A band program must trace one band along $k_x$, from the zone centre to the zone boundary, using a single set of radial functions. The energy may be wrong by at most 8 mHa anywhere on the line. At which energy should the radial functions be computed: 0.33, 0.38 or 0.43 Ha?

The test case is a model simple cubic crystal, with lattice constant $a=6$ bohr and a smooth attractive well in a sphere of radius $R=2.5$ bohr. Two augmented plane waves, combined with opposite signs, make the band. Outside the sphere they are plane waves. Inside, they are built from radial solutions $u_l(r,E)$, which depend on the energy $E$.

Letting $E$ follow the band means searching for a root of the secular determinant, $\det M(E)=0$, at each $k_x$. Freezing $E$ replaces the search by one ordinary energy expectation value. Panel (a) shows what is being frozen for $l=1$: how strongly the wave swells inside the sphere relative to its value at the surface.

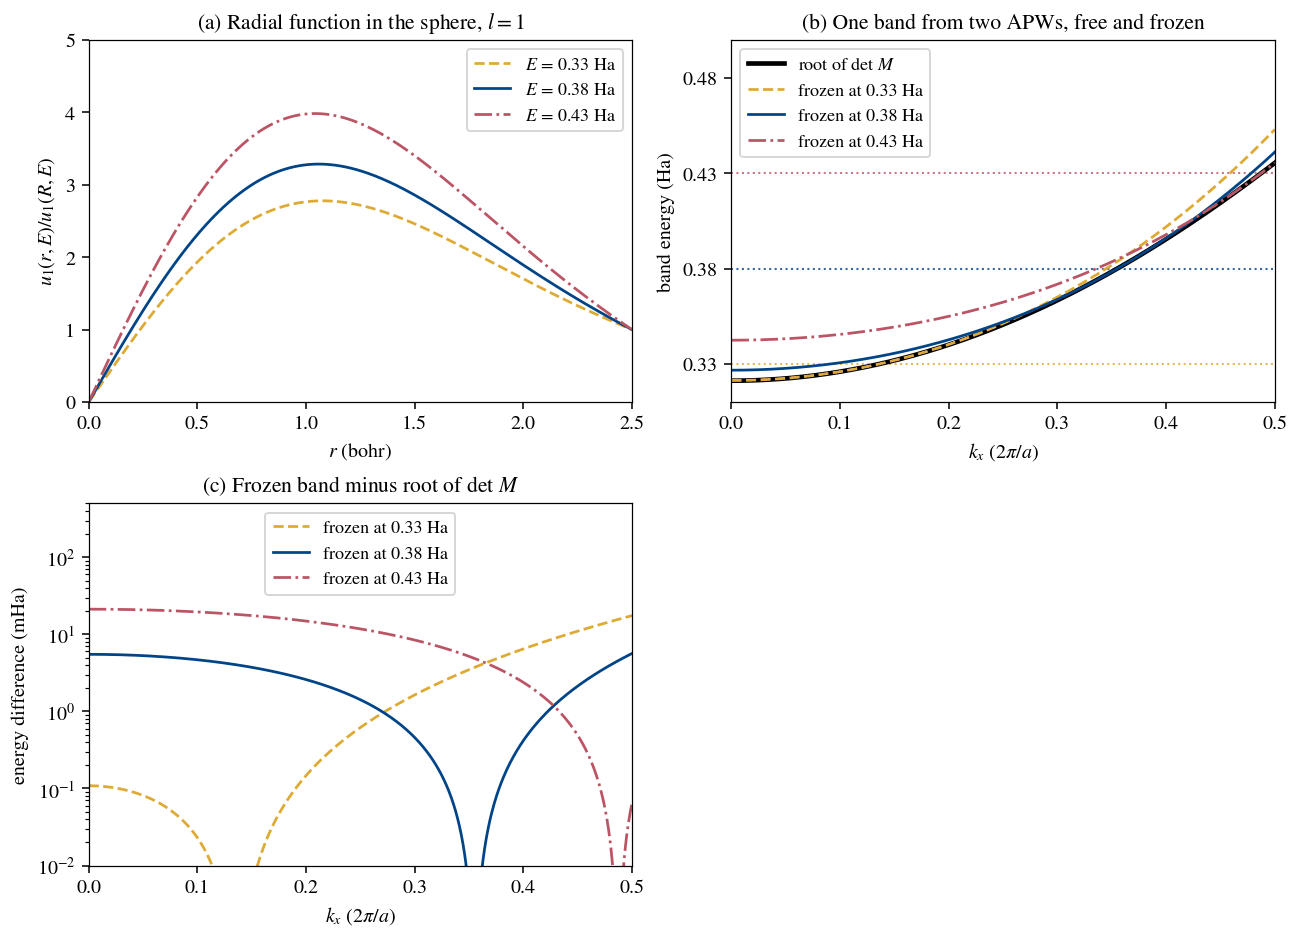

**Locate each option's best region.** In (b), follow the black band to its crossing with a dotted line and read off $k_x$ there. At the same $k_x$ in (c), the error of the option with that colour plunges towards zero, because there the frozen radial functions are the right ones. The 0.33 Ha set therefore serves the band bottom, the 0.43 Ha set the zone boundary, and the 0.38 Ha set the stretch between.

**Apply the requirement.** Draw a horizontal line at 8 mHa in (c). The yellow curve breaks through it on the way to the zone boundary, and the red curve starts above it. Only blue stays below along the whole line. Its worst errors are at the two ends, about 5.5 mHa on the left and 5.7 mHa on the right.

**Choice: 0.38 Ha, with a margin of about 2.3 mHa.**

**How accurately must this energy be set?** Near its zero, the error grows as the square of the distance between the band energy and the frozen energy. Take this law as an estimate over the somewhat larger distances needed here. The black band runs from about 0.321 to 0.436 Ha, so the blue setting is 0.059 Ha from the bottom and 0.056 Ha from the top. The distances at which the error reaches 8 mHa are then

$$0.059\sqrt{8/5.5}\approx0.071\ \text{Ha},\qquad 0.056\sqrt{8/5.7}\approx0.066\ \text{Ha}.$$

The first puts the upper limit of the setting at $0.321+0.071=0.392$ Ha, the second the lower limit at $0.436-0.066=0.370$ Ha. The choice tolerates a shift of about 0.01 Ha either way.

Fine tuning gains almost nothing, however. Raising the setting worsens the band bottom, and lowering it worsens the top. With the two end errors already nearly equal, a single frozen energy cannot bring the worst error much below 5.5 mHa.

**What if the limit is tightened to 2 mHa?** Now more than one set is needed, and the program must know which to trust at each $k_x$ without having the black curve. The variational principle supplies the rule. The root is the lowest energy that these two waves can reach, in their odd combination, when the radial shapes are free. Each frozen set is a restricted trial function for that same state, so its energy can only lie too high. *At every $k_x$, keep the lowest of the computed energies.*

Try this first with the two outer sets alone. Their worst point is the yellow–red crossing in (c), which lies above 4 mHa: a second calculation has bought only a modest improvement over blue alone, and the new limit is missed. Add the blue set and the worst points become its crossings with yellow and with red. Read the higher of these two crossings and subtract it from 2 mHa; that is the margin of the three-set design, and it is positive.

These margins cover the cost of freezing only. The black curve itself comes from just two waves, and the error of so small a basis has to be budgeted separately.